# Thermodynamic rate control by a site blocker: CO and O₂ on platinum

**1. At the definition: what is held fixed.** The degree of thermodynamic rate control of an adsorbate $n$ is

$$X_n=\frac{\partial\ln r}{\partial(-G_n/k_BT)} .$$

Here $r$ is the rate per surface site. $G_n$ is the free energy of one particle $n$ bound at a specified site, counted from the empty site and without configurational entropy. The temperature, the gas pressures, the free energies of the other adsorbates and those of all transition states are held fixed. A negative $X_n$ therefore means that binding $n$ more strongly slows the reaction.

**2. At "quasi-equilibrium on single sites".** We take equivalent sites, each holding at most one particle, with no interaction between sites. Each adsorbate is in equilibrium with an ideal gas of chemical potential $\mu_n=\mu_n^\circ+k_BT\ln(p_n/p^\circ)$, where $p^\circ$ = 100000 Pa. Relative to an empty site, a site holding $n$ has the statistical weight

$$x_n=e^{(\mu_n-G_n)/k_BT}=K_np_n,\qquad K_np^\circ=e^{-\Delta G_n^\circ/k_BT},$$

with the standard adsorption free energy $\Delta G_n^\circ=G_n-\mu_n^\circ$. The coverages and the fraction of free sites follow by normalisation:

$$Z=1+\sum_j x_j,\qquad \theta_n=\frac{x_n}{Z},\qquad \theta_*=\frac1Z .$$

Because the sites are independent, $s$ specified sites are all free with probability $Z^{-s}$.

**3. At "one rate-limiting step".** Let this step be irreversible, and let it take a gas molecule R through a transition state that occupies $s$ sites and has free energy $G^\ddagger$. Transition states are left out of the site balance, and the number of their placements per site is absorbed in $G^\ddagger$. Transition-state theory then gives

$$r=A\,Z^{-s},\qquad A=\frac{k_BT}{h}\,e^{(\mu_R-G^\ddagger)/k_BT}. \tag{1}$$

The rate on the bare surface, $A$, does not contain $G_n$. The derivative of $Z$ with respect to $-G_n/k_BT$ is $x_n$, so

$$X_n=-s\,\frac{x_n}{Z}=-s\,\theta_n . \tag{2}$$

Hence $-s<X_n<0$. If a change of the surface shifts $G^\ddagger$ by $\lambda$ times the shift of $G_n$, then $A$ changes too and the derivative along that change is $\lambda-s\theta_n$.

**4. At "not a reactant of that step".** For such an adsorbate, $\mu_n$ and $G_n$ enter (1) through their difference. Raising $\ln p_n$ then has the same effect as raising $-G_n/k_BT$, and $X_n$ equals a measurable reaction order:

$$X_n=\frac{\partial\ln r}{\partial\ln p_n}. \tag{3}$$

Suppose instead that adsorbed $n$ is the reactant and needs $s-1$ further free sites. Then

$$r=\frac{k_BT}{h}\,e^{-(G^\ddagger-G_n)/k_BT}\,\theta_n\theta_*^{\,s-1}=\frac{k_BT}{h}\,e^{(\mu_n-G^\ddagger)/k_BT}Z^{-s}.$$

The higher barrier cancels the larger weight $x_n$, so (2) survives, with $s$ counting all sites of the transition state. The order, however, becomes $1-s\theta_n$. The restriction to non-reactants is what permits (3).

**5. At "CO blocks the dissociation of O₂".** Our model of a platinum surface has three steps. CO adsorbs at the rate $k_dKp\,\theta_*$ and desorbs at the rate $k_d\theta$, where $p$, $K$ and $\theta$ without index refer to CO. O₂ dissociates at the rate $r=A\theta_*^{\,s}$. Adsorbed CO and O leave as CO₂ at the rate $k_c\theta\theta_O$. Each dissociation consumes two CO molecules, so the steady state obeys

$$\theta=Kp\,\theta_*-\frac{2r}{k_d},\qquad \theta_O=\frac{2r}{k_c\theta}.$$

We take the limit of large $k_d$ and $k_c$ at fixed $K$ and $A$. CO is then in quasi-equilibrium, oxygen drops out of the site balance, and

$$r=\frac{A}{(1+Kp)^s},\qquad \theta=\frac{Kp}{1+Kp}. \tag{4}$$

Everything inferred below rests on this limit and on the premises of comments 2 and 3.

**6. The problem.** The following rates of O₂ dissociation, equal to half the rates of CO₂ formation, were made for this exercise and rounded as data are. They refer to $T$ = 500 K and a fixed O₂ pressure of 0.001 Pa. What follows from them describes the model surface.

| Point $i$ | CO pressure $p_i$ (Pa) | Rate per site $r_i$ (s⁻¹) |
|---|---|---|
| 1 | 0.005 | 0.0283 |
| 2 | 0.01 | 0.0198 |
| 3 | 0.02 | 0.0125 |
| 4 | 0.04 | 0.00610 |
| 5 | 0.08 | 0.00220 |
| 6 | 0.16 | 0.000727 |
| 7 | 0.32 | 0.000214 |

Each $\ln r_i$ carries an independent error of zero mean and standard deviation $\sigma$ = 0.03. Pressures and temperature are taken as free of error for now. Find $A$, $s$ and $\Delta G^\circ$ of CO, then $X_{\rm CO}$, each with its standard error.

**7. Before fitting: what the data can separate.** By (2) and (4),

$$-\frac1{X_{\rm CO}}=\frac1s+\frac1{sK}\,\frac1p .$$

An error-free rate curve thus fixes $s$ through the intercept of this line, $K$ through its slope, and then $A$ through (4). Either end of the curve loses one parameter. For $Kp\gg1$ the rate tends to $AK^{-s}p^{-s}$, in which $A$ and $K$ merge. For $Kp\ll1$, $\ln(r/A)$ is $-sKp$ to first order, in which $s$ and $K$ merge.

By (3), a secant of $\ln r$ against $\ln p$ is the mean of $X_{\rm CO}$ over its interval. Between points $i$ and $j$ its standard error is $\sqrt2\,\sigma/|\ln(p_j/p_i)|$. Points 6 and 7 give -1.76 ± 0.06. The magnitude exceeds 1 by more than ten standard errors, and since $|X_{\rm CO}|<s$, this rules out $s=1$.

**8. The inversion.** Measure rates in units of $r_0=1\ \mathrm{s^{-1}}$ and define

$$y=\ln\frac r{r_0},\quad a=\ln\frac A{r_0},\quad u=\ln(Kp^\circ)=-\frac{\Delta G^\circ}{k_BT},\quad L_i=\ln(1+Kp_i).$$

The model reads $y_i=a-sL_i(u)$, and we first let $s$ be any real number. With equal errors, least squares minimises $\chi^2=\sum_i(y_i-a+sL_i)^2/\sigma^2$. Write a bar for the mean over the $N=7$ points, and $S_{fg}=\sum_i(f_i-\bar f)(g_i-\bar g)$. At fixed $u$ the problem is a straight-line fit, with the solution

$$s=-\frac{S_{Ly}}{S_{LL}},\qquad a=\bar y+s\bar L,\qquad \sigma^2\chi^2(u)=S_{yy}-\frac{S_{Ly}^2}{S_{LL}} .$$

One numerical minimisation over $u$ remains. It gives $u$ = 15.23, with $\chi^2$ = 3.8 for four degrees of freedom.

**9. How the errors carry through.** We work to first order in the errors $e_i$ of the $y_i$. A change of the parameters changes the model by

$$\delta a-L_i\,\delta s-s\theta_i\,\delta u ,$$

so the sensitivity of each point to $u$ is its own degree of rate control. Fit this expression to the $e_i$. Subtracting the means removes $\delta a$ and leaves the normal equations

$$S_{LL}\,\delta s+S_{L\theta}\,s\,\delta u=-S_{Le},\qquad S_{L\theta}\,\delta s+S_{\theta\theta}\,s\,\delta u=-S_{\theta e}.$$

With $D=S_{LL}S_{\theta\theta}-S_{L\theta}^2$, their solution is

$$\delta s=-\frac{S_{\theta\theta}S_{Le}-S_{L\theta}S_{\theta e}}{D},\qquad \delta u=-\frac{S_{LL}S_{\theta e}-S_{L\theta}S_{Le}}{sD}.$$

By the Cauchy–Schwarz inequality, $D>0$ unless the points $(L_i,\theta_i)$ lie on a line. Since $\theta=1-e^{-L}$ is strictly concave, three distinct pressures suffice to make $D$ positive.

Independence of the errors gives the expectation value $\langle S_{fe}S_{ge}\rangle=\sigma^2S_{fg}$, and therefore

$$\sigma_s^2=\frac{\sigma^2S_{\theta\theta}}{D},\qquad \sigma_u^2=\frac{\sigma^2S_{LL}}{s^2D},\qquad \operatorname{cov}(s,u)=-\frac{\sigma^2S_{L\theta}}{sD}. \tag{5}$$

A derived quantity $f(s,u)$ with partial derivatives $f_s$ and $f_u$ has the variance

$$\sigma_f^2=\frac{\sigma^2}{D}\left[S_{\theta\theta}f_s^2-2S_{L\theta}\,f_s\frac{f_u}{s}+S_{LL}\frac{f_u^2}{s^2}\right]. \tag{6}$$

Finally, $\delta a=\bar e+\bar L\,\delta s+s\bar\theta\,\delta u$, and $\bar e$ is uncorrelated with the centred sums. Thus $\sigma_a^2$ is $\sigma^2/N$ plus (6) evaluated with $f_s=\bar L$ and $f_u=s\bar\theta$.

**10. The parameters.** At the minimum, $S_{LL}$ = 5.009, $S_{L\theta}$ = 1.522, $S_{\theta\theta}$ = 0.5093 and $D$ = 0.234. The errors of $A$, $K$ and $\Delta G^\circ$ are $A\sigma_a$, $K\sigma_u$ and $k_BT\sigma_u$, with $k_BT$ = 43.1 meV.

| Parameter | Value | Standard error |
|---|---|---|
| $A$ (s⁻¹) | 0.0405 | 0.0015 |
| $s$ | 1.983 | 0.044 |
| $K$ (Pa⁻¹) | 41.0 | 2.9 |
| $\Delta G^\circ$ (eV) | -0.656 | 0.003 |

The site number lies within one standard error of 2. Refitting $a$ and $u$ at fixed $s$ gives $\chi^2$ = 4.0 for $s=2$ and 257 for $s=3$, so the data select two sites. With $s=2$ imposed, $\delta s=0$ and the second normal equation gives $\sigma_u=\sigma/(2\sqrt{S_{\theta\theta}})$. Then $\Delta G^\circ$ = -0.6550 ± 0.0009 eV. The remaining comments use the fit with $s$ free.

The seven given rates are compared with this fit of (4) and with its two limits, $r=A$ and $r=A(Kp)^{-s}$, at $T$ = 500 K and an O₂ pressure of 0.001 Pa. On logarithmic axes the slope of the fitted curve is $X_{\rm CO}$, which falls from 0 towards $-s$ as the CO pressure rises. The limits cross at $p=1/K$ = 0.024 Pa, where CO covers half the sites, and the points lie on both sides of this bend, which lets them separate $A$, $s$ and $K$.

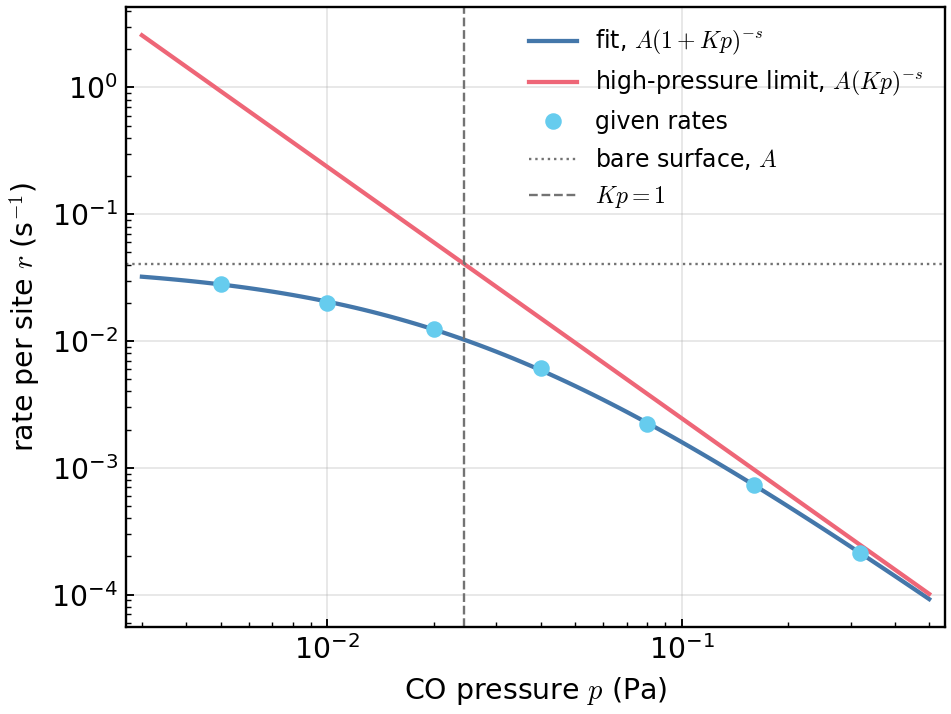

Restricting the sums in (5) to the three highest pressures, at the same parameters, raises the first-order error of $u$ from 0.070 to 0.78. 

**11. The degree of rate control and its error.** For $f=-s\theta$ the derivatives are $f_s=-\theta$ and $f_u=-s\theta(1-\theta)$. Equation (6) becomes

$$\sigma_X^2=\frac{\sigma^2\theta^2}{D}\left[S_{\theta\theta}-2(1-\theta)S_{L\theta}+(1-\theta)^2S_{LL}\right].$$

| $p$ (Pa) | $\theta$ | $X_{\rm CO}$ | $\sigma_X$ |
|---|---|---|---|
| 0.005 | 0.170 | -0.338 | 0.013 |
| 0.04 | 0.621 | -1.232 | 0.011 |
| 0.32 | 0.929 | -1.843 | 0.033 |

At point 4 the relative error of $X_{\rm CO}$ is 0.85 %. It is smaller than that of either factor, 2.2 % for $s$ and 2.6 % for $\theta$. The reason is the correlation coefficient of $s$ and $u$, which by (5) is $-S_{L\theta}/\sqrt{S_{LL}S_{\theta\theta}}$ = -0.953. An overestimate of $s$ comes with an underestimate of the coverage, and the two errors partly cancel in the product. Dropping the covariance would give $\sigma_X$ = 0.043 at this point.

As a check through (3), the secant between points 3 and 5 is -1.253 ± 0.031. The fitted mean of $X_{\rm CO}$ over that interval, -1.223, lies within two of these standard errors.

**12. Errors that leave no trace in $\chi^2$.** Three systematic errors preserve the form of (4).

A common factor in all rates, such as a miscounted number of sites, multiplies $A$ and leaves $s$, $K$ and $X_{\rm CO}$ unchanged.

A gauge that reads $(1+\varepsilon)p$ makes the fit return $K/(1+\varepsilon)$. The product $Kp$, and with it $X_{\rm CO}$ at each measured point, is unchanged, while $\Delta G^\circ$ comes out too high by $k_BT\ln(1+\varepsilon)$. For an assumed $\varepsilon$ = 0.1 this is 4.1 meV, more than the statistical error.

An unnoticed second blocker of constant weight $b$ gives

$$Z=1+b+Kp=(1+b)\left(1+\frac{Kp}{1+b}\right).$$

The fit then returns the correct $s$, but $A/(1+b)^s$ and $K/(1+b)$ in place of $A$ and $K$. For an assumed $b$ = 1, $\Delta G^\circ$ is too high by 30 meV. The fitted coverage is nevertheless $Kp/(1+b+Kp)$, which is the true one, so $X_{\rm CO}$ is again correct. The second blocker's own degree of rate control, $-s(1-\theta)\,b/(1+b)$, cannot be inferred from these data.

**13. From the derivative to a finite change.** Raise $G_{\rm CO}$ by $d\,k_BT$, with $d>0$ and $G^\ddagger$ fixed. Then $K$ becomes $Ke^{-d}$, and by (4) the rate rises by the factor

$$\frac{r'}{r}=B^{-s},\qquad B=1-\theta\,(1-e^{-d}).$$

Its error follows from (6) with $f=-s\ln B$, $f_s=-\ln B$ and $f_u=s\theta(1-\theta)(1-e^{-d})/B$. At point 4, weakening the binding by 0.05 eV gives a factor of 3.01 ± 0.05.

Extrapolating with constant $X_{\rm CO}$ would give $e^{s\theta d}$ = 4.18. This overestimates the gain for every $d>0$, because $\partial^2\ln r/\partial u^2=-s\theta(1-\theta)$ is negative and the curve lies below its tangent. Since $B>1-\theta$, the factor given by (4) stays below $(1-\theta)^{-s}$ = 6.9.